## Margin comments on the measurement interval $m_0=\sqrt{2c/(aq)}$

**The premises.** Let $x$ be the error in removed copper thickness that the virtual-metrology model fails to predict. It takes an independent, zero-mean step of variance $q$ per wafer. Every $m$th wafer is measured after polishing, at cost $c$, and the correction acts from the next wafer on. Each wafer costs $a$ times its error variance. We optimise $m$ as a continuous variable.

**Where "accurate" enters.** Let $P$ be the variance left just after a correction. The next $m$ wafers have variances $P+q,\dots,P+mq$, with mean $P+q(m+1)/2$. Omitting the constant $aq$, the cost per wafer is

$$C=\frac{c}{m}+\frac{aq(m-1)}{2}+aP .$$

An accurate reset means $P=0$, and $dC/dm=0$ then gives $m_0$.

**Dropping it.** Let the reading be $x+v$, with independent, zero-mean noise $v$ of variance $r$. Subtracting $K$ times the reading leaves $(1-K)x-Kv$. For a gain $0<K<2$ the steady state obeys

$$P=(1-K)^2(P+mq)+K^2r .$$

A full reset, $K=1$, gives $P=r$: the cost rises by $ar$ and the best interval stays $m_0$.

**The best gain.** Setting $dP/dK=0$ gives $K=(P+mq)/(P+mq+r)$. Substitution yields $P^2+mqP=mqr$, so

$$P=\frac{\sqrt{m^2q^2+4mqr}-mq}{2}=r-\frac{r^2}{mq}+\frac{2r^3}{m^2q^2}-\dots,$$

where the series converges for $4r<mq$.

**The first correction.** The term $r$ raises the cost without depending on $m$. The next term goes as $1/m$ and acts as a cheaper measurement, $c\to c-ar^2/q$. With $\rho=r/q$, the optimum $m_*$ is therefore

$$m_*=m_0-\frac{\rho^2}{m_0}+O\!\left(\frac{\rho^3}{m_0^2}\right).$$

The cost changes at first order in the noise variance, the interval at second order.

**Beyond the series.** With the full $P$,

$$\frac{C}{aq}=\frac{m_0^2}{2m}+\frac{\sqrt{m^2+4m\rho}-1}{2},$$

which is stationary where

$$m_*^2\,\frac{m_*+2\rho}{\sqrt{m_*^2+4m_*\rho}}=m_0^2 .$$

The left side rises monotonically from zero to infinity, so there is one minimum. The fraction exceeds 1 for $\rho>0$, so noise shortens the interval.

**The size for copper removal.** Take $q=1$ nm² and represent cheap integrated metrology by an assumed $c/a=18$ nm². Accurate readings give $m_0=6$ and $C/a=5.50$ nm². The table gives the model's results for three assumed noise variances. Its savings in $C/a$ start from a full reset at $m_0$: first the gain is optimised, then the interval.

| $r$ (nm²) | $-\rho^2/m_0$ | $m_*-m_0$ from the root | Saving by gain (nm²) | Further saving by interval (nm²) |
|---|---|---|---|---|
| 0.25 | −0.0104 | −0.00892 | 0.00963 | 6.6 × 10⁻⁶ |
| 1 | −0.167 | −0.0985 | 0.127 | 8.1 × 10⁻⁴ |
| 9 | series diverges | −1.32 | 4.06 | 0.19 |

The leading term overstates the shift in the first two rows. Comparing the integers on either side of $m_*$ gives a best interval of 6 wafers in those rows and 5 in the last. In all three, optimising the gain saves more than ten times as much as then moving the interval.

The shortening of the interval, $m_0-m_*$, is plotted against the noise variance $r$ on logarithmic axes, for $q=1$ nm² and $c/a=18$ nm². At low noise the root follows the leading term $\rho^2/m_0$, a line of slope 2, and it falls increasingly below that line as $r$ grows. Beyond $4r=m_*q$, where the series stops converging, the leading term is a poor guide: at $r=9$ nm² it would give 13.5 wafers, against 1.32 from the root.

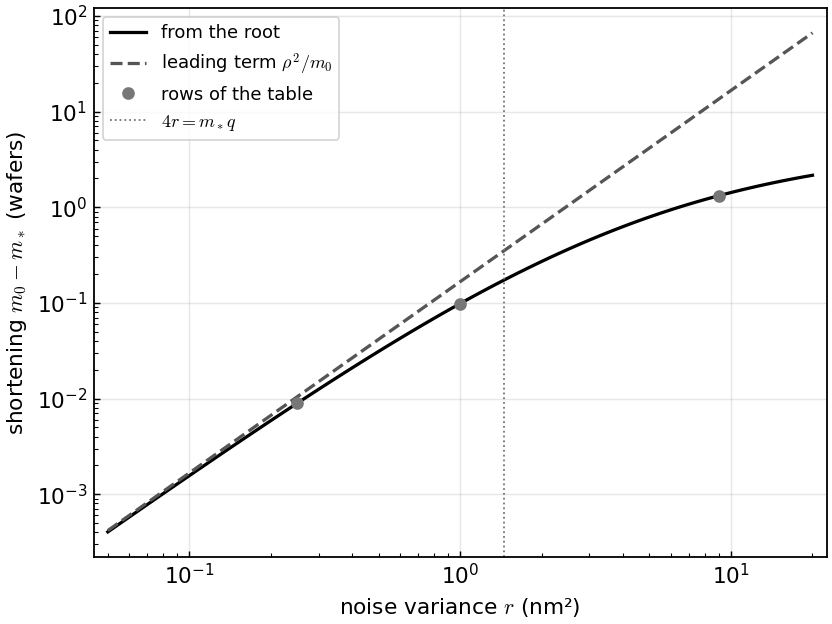

